Gauge freedom of the exchange energy density

Conventions

We use Hartree atomic units and treat one spin channel; the exchange energy of a system is the sum over its two channels. The N occupied orbitals φᵢ are real, orthonormal, continuous and piecewise smooth. They and their gradients are bounded by a constant times exp(−κ|r|), with κ > 0. The vectors r and u have lengths R = |r| and s = |u|, and ∇ acts on r. The density matrix, density, kinetic energy density and exchange energy are

γ(r₁, r₂) = Σ φᵢ(r₁) φᵢ(r₂),
n(r) = γ(r, r),
τ(r) = ½ Σ |∇φᵢ|²,
E_x = −½ ∫∫ γ(r₁, r₂)²/|r₁ − r₂| d³r₁ d³r₂.

We assign each pair of points to a reference point r on the segment that joins them:

r₁ = r + a u,   r₂ = r − (1 − a) u,   0 ≤ a ≤ 1.

Where n > 0, the exchange hole h_a, the energy density e_a and the energy per electron ε_a are defined by

F_a(r, u) = γ(r + a u, r − (1 − a) u)²,
h_a(r, u) = −F_a(r, u)/n(r),
e_a(r) = n(r) ε_a(r) = −½ ∫ F_a(r, u)/s d³u.

The choice a = 1 gives the conventional hole, whose reference point is the position r₂ of one electron.

Problem 1. What the transformation preserves

Show that E_x = ∫ e_a d³r for every a, and that the system-averaged hole H(u) = (1/N) ∫ n h_a d³r is independent of a.

Solution. The inverse transformation is u = r₁ − r₂ and r = (1 − a) r₁ + a r₂. For each Cartesian component the Jacobian determinant is −(1 − a) − a = −1. Hence d³r₁ d³r₂ = d³r d³u, and since |r₁ − r₂| = s,

E_x = −½ ∫∫ F_a/s d³r d³u = ∫ e_a d³r.

The definition of F_a also gives

F_a(r, u) = F_1(r − (1 − a) u, u).   (1)

At fixed u, a change of a is therefore a translation in r. It leaves the integral over r unchanged, so H(u) = −(1/N) ∫ F_a d³r is independent of a for each u separately.

Problem 2. What the energy densities differ by

Show that e_a − e_½ is the divergence of a field with no flux at infinity. What happens if the energy density is weighted by a function of position?

Solution. Differentiating (1) gives ∂F_a/∂a = u·∇F_a. Insert this in the definition of e_a and take ∇ outside the integral over u:

∂e_a/∂a = −½ ∇·∫ (u/s) F_a d³u.

Integration over the parameter, from ½ to a, yields

e_a − e_½ = ∇·J_a,   J_a(r) = −½ ∫ da′ ∫ (u/s) F_a′(r, u) d³u.   (2)

Because r lies between r₁ and r₂, neither R nor s exceeds |r₁| + |r₂|. The bound on the orbitals then bounds F_a by a constant times exp[−κ(R + s)]. Thus J_a decays at least as fast as exp(−κR), and its flux through a sphere vanishes as the radius goes to infinity. Adding such a divergence to an energy density is called a gauge transformation, and a labels a family of gauges.

For a smooth weight w(r), bounded and with bounded gradient, integration by parts gives

∫ w (e_a − e_½) d³r = −∫ ∇w·J_a d³r.

A hybrid functional that takes a constant fraction w of E_x is thus independent of a. If the fraction varies with position, the gauge is part of the definition of the functional.

Problem 3. The curvature of the hole

At a point where the orbitals are smooth, expand the spherical average of h_a over the directions of u through order s².

Solution. Write b = 1 − a and D = u·∇. Multiplying the Taylor series of φᵢ(r + a u) and φᵢ(r − b u) and summing over i gives

γ = n + (a − b) Σ φᵢ Dφᵢ + ½ (a² + b²) Σ φᵢ D²φᵢ − ab Σ (Dφᵢ)² + O(s³).

Differentiating n = Σ φᵢ² once and twice gives Σ φᵢ Dφᵢ = ½ Dn and Σ φᵢ D²φᵢ = ½ D²n − Σ (Dφᵢ)². The coefficient of Σ (Dφᵢ)² becomes −½ (a + b)² = −½, so

γ = n + ½ (2a − 1) Dn + ¼ (a² + b²) D²n − ½ Σ (Dφᵢ)² + O(s³).

Its square is

F_a = n² + (2a − 1) n Dn + ¼ (2a − 1)² (Dn)² + ½ (a² + b²) n D²n − n Σ (Dφᵢ)² + O(s³).   (3)

The spherical average removes the odd orders and replaces uⱼuₖ by s² δⱼₖ/3. Thus (Dn)² becomes s² |∇n|²/3, D²n becomes s² ∇²n/3, and Σ (Dφᵢ)² becomes (2/3) τ s². Dividing by −n, we obtain

⟨h_a⟩ = −n − C_a s²/6 + O(s⁴),

C_a = (2a² − 2a + 1) ∇²n − 4τ + (2a − 1)² |∇n|²/(2n).   (4)

The on-top value −n and the τ term are the same in every gauge, while both density-derivative terms of the curvature C_a depend on a.

Using 2a² − 2a + 1 = ½ + ½ (2a − 1)² and ∇²(n²) = 2n ∇²n + 2|∇n|², we can rewrite (4) as

n C_a = n C_½ + ¼ (2a − 1)² ∇²(n²),   C_½ = ½ ∇²n − 4τ.

The part of n C_a that depends on a is again a divergence, in agreement with Problem 1.

Problem 4. The midpoint gauge and the sum rule

In what sense is the hole for a = ½ the most compact? What can be said about the hole charge Q_a(r) = ∫ h_a d³u?

Solution. The points r₁ and r₂ lie at distances as and (1 − a)s from r. The larger distance is smallest at a = ½, where it equals s/2. The midpoint hole at separation s is therefore built from the orbitals in the smallest ball around r.

The symmetry of γ gives h_a(r, −u) = h_(1−a)(r, u). Hence h_½ is even in u and has its centroid at the reference point. For any other a, the term linear in u in (3) makes the hole lopsided wherever ∇n ≠ 0. These statements concern locality and centring. The width of the system-averaged hole is the same for all a, by Problem 1.

For a = 1, orthonormality gives

∫ γ(r + u, r)² d³u = Σᵢ Σⱼ φᵢ(r) φⱼ(r) δᵢⱼ = n(r),

so Q_1 = −1 at every point, and Q_0 = −1 by symmetry. For 0 < a < 1 both arguments of γ move with u, and this step is unavailable. The invariance of H(u) still gives the averaged rule

(1/N) ∫ n Q_a d³r = −1.   (5)

Problem 6 shows that the pointwise rule is indeed lost at a = ½.

Problem 5. Hydrogen 1s: shape and curvature

Find the holes and their curvatures for a = 1 and a = ½, given the single orbital φ = exp(−R)/√π.

Solution. Here n = exp(−2R)/π and γ² = n(r₁) n(r₂), so

h_1 = −(1/π) exp(−2|r + u|),
h_½ = −(1/π) exp[2R − 2|r + u/2| − 2|r − u/2|].

The conventional hole is deepest at the nucleus, u = −r, however distant the reference point is. For the midpoint hole, the triangle inequality gives |r + u/2| + |r − u/2| ≥ 2R. Hence |h_½| ≤ n(r), and this hole is nowhere deeper than at u = 0.

For R > 0 we have ∇²n = (4 − 4/R) n, |∇n|² = 4n² and τ = n/2. Equation (4) gives

C_1 = (4 − 4/R) n,   C_½ = −2n/R.

Beyond R = 1 the spherically averaged conventional hole initially deepens as s grows. The midpoint average initially becomes shallower at every R > 0. Since ∫ n² d³r = 1/(8π) and ∫ n²/R d³r = 1/(4π), both gauges give ∫ n C_a d³r = −1/(2π).

Problem 6. Hydrogen 1s: charge and energy

Calculate Q_a, ε_a and E_x in both gauges.

Solution for a = 1. The charge is −1, and ε_1 is −½ times the electrostatic potential of the distribution n. Summing spherical shells inside and outside R gives

ε_1 = −[1 − (1 + R) exp(−2R)]/(2R).

Then E_x = ∫ n ε_1 d³r = −2 (1/4 − 1/16 − 1/32) = −5/16.

Solution for a = ½. For R > 0, use prolate spheroidal coordinates for u/2, with foci at ±r:

|u/2 + r| + |u/2 − r| = 2Rμ,   μ ≥ 1,
|u/2 + r| − |u/2 − r| = 2Rν,   −1 ≤ ν ≤ 1.

After integration over the azimuth, d³u = 16πR³ (μ² − ν²) dμ dν. Also s = 2R √(μ² + ν² − 1) and h_½ = −(1/π) exp(2R − 4Rμ). The charge is

Q_½ = −16R³ exp(2R) ∫ (2μ² − 2/3) exp(−4Rμ) dμ
    = −(1 + 4R + 16R²/3) exp(−2R).   (6)

It starts from −1 at the nucleus and reaches its minimum, −1.60, at R = (1 + √13)/8 = 0.576 bohr. It passes through −1 again at R = 1.44 bohr and tends to zero at large R. Nevertheless ∫ n Q_½ d³r = −(1/8 + 3/8 + 1/2) = −1, as (5) requires.

For the energy, put A = artanh(1/μ). The integrals of 1/√(μ² + ν² − 1) and ν²/√(μ² + ν² − 1) over ν are 2 artanh(1/μ) and μ − (μ² − 1) artanh(1/μ). Therefore

∫ (μ² − ν²)/√(μ² + ν² − 1) dν = (3μ² − 1) A − μ = dG/dμ,

where G(μ) = μ (μ² − 1) A vanishes as μ → 1. Inserting this in ε_½ = ½ ∫ h_½/s d³u and integrating by parts gives

ε_½ = −4R² exp(2R) ∫ (dG/dμ) exp(−4Rμ) dμ
    = −16R³ exp(2R) ∫ G exp(−4Rμ) dμ.   (7)

The inequality artanh t ≤ t/(1 − t²) for 0 ≤ t < 1 implies G ≤ μ², and so

|ε_½| ≤ (4R² + 2R + ½) exp(−2R).

The midpoint energy per electron decays exponentially, whereas ε_1 approaches −1/(2R). At the nucleus both holes equal −exp(−2|u|)/π and both energies per electron are −½. At other radii the formula for ε_1 and equations (6) and (7) give the following values, with R in bohr and energies in hartree.

R = 0.5:   Q_½ = -1.5941,   ε_1 = -0.4482,   ε_½ = -0.6315
R = 1:   Q_½ = -1.3985,   ε_1 = -0.3647,   ε_½ = -0.4326
R = 2:   Q_½ = -0.5556,   ε_1 = -0.2363,   ε_½ = -0.1210
R = 4:   Q_½ = -0.0343,   ε_1 = -0.1248,   ε_½ = -0.0049

The midpoint energy is more negative at the two inner radii and less negative at the two outer ones.

The distance R from the nucleus runs along the horizontal axis of the figure, which compares ε_1 with ε_½ from (7) for hydrogen 1s. Both start from −½, but ε_1 rises steadily toward its tail −1/(2R), while ε_½ first dips to a minimum. The curves cross between R = 1 and 2 bohr, and farther out the midpoint energy decays exponentially.

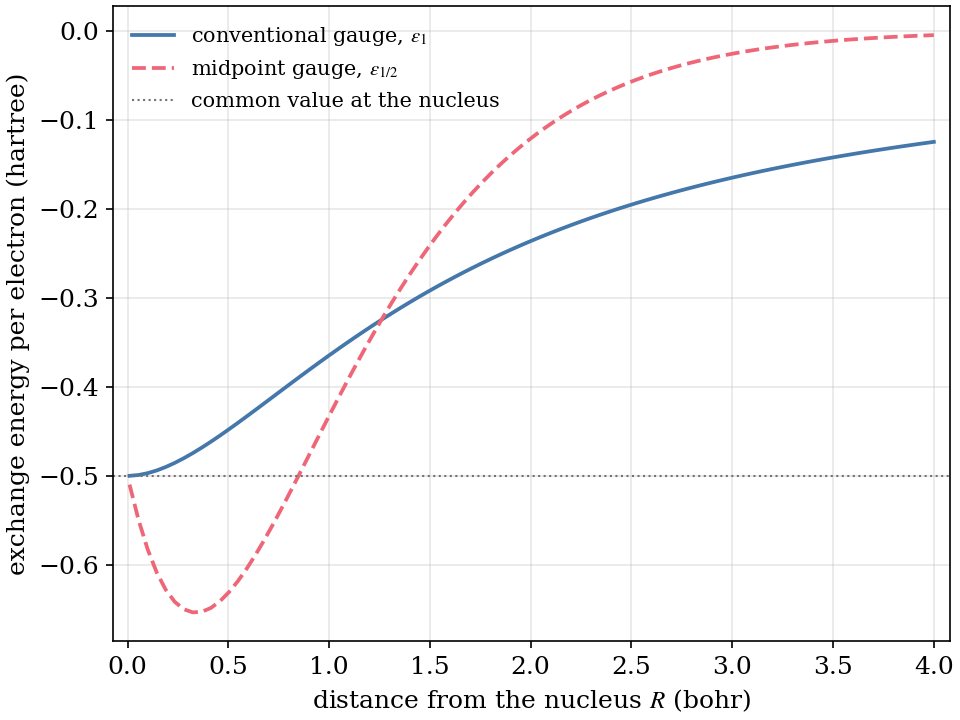

To obtain the total, multiply (7) by 4πR² n and integrate over R first, using ∫ R⁵ exp(−4Rμ) dR = 5!/(4μ)⁶. The substitution t = 1/μ, with t running from 0 to 1, gives

E_x = −(15/8) ∫ G/μ⁶ dμ = −(15/8) ∫ (t − t³) artanh t dt.

Integration by parts turns the last integral into ¼ ∫ (1 − t²) dt = 1/6. The two energy densities, which differ by the divergence (2), thus give the same exchange energy for hydrogen 1s:

E_x = −5/16, that is, -0.3125 hartree.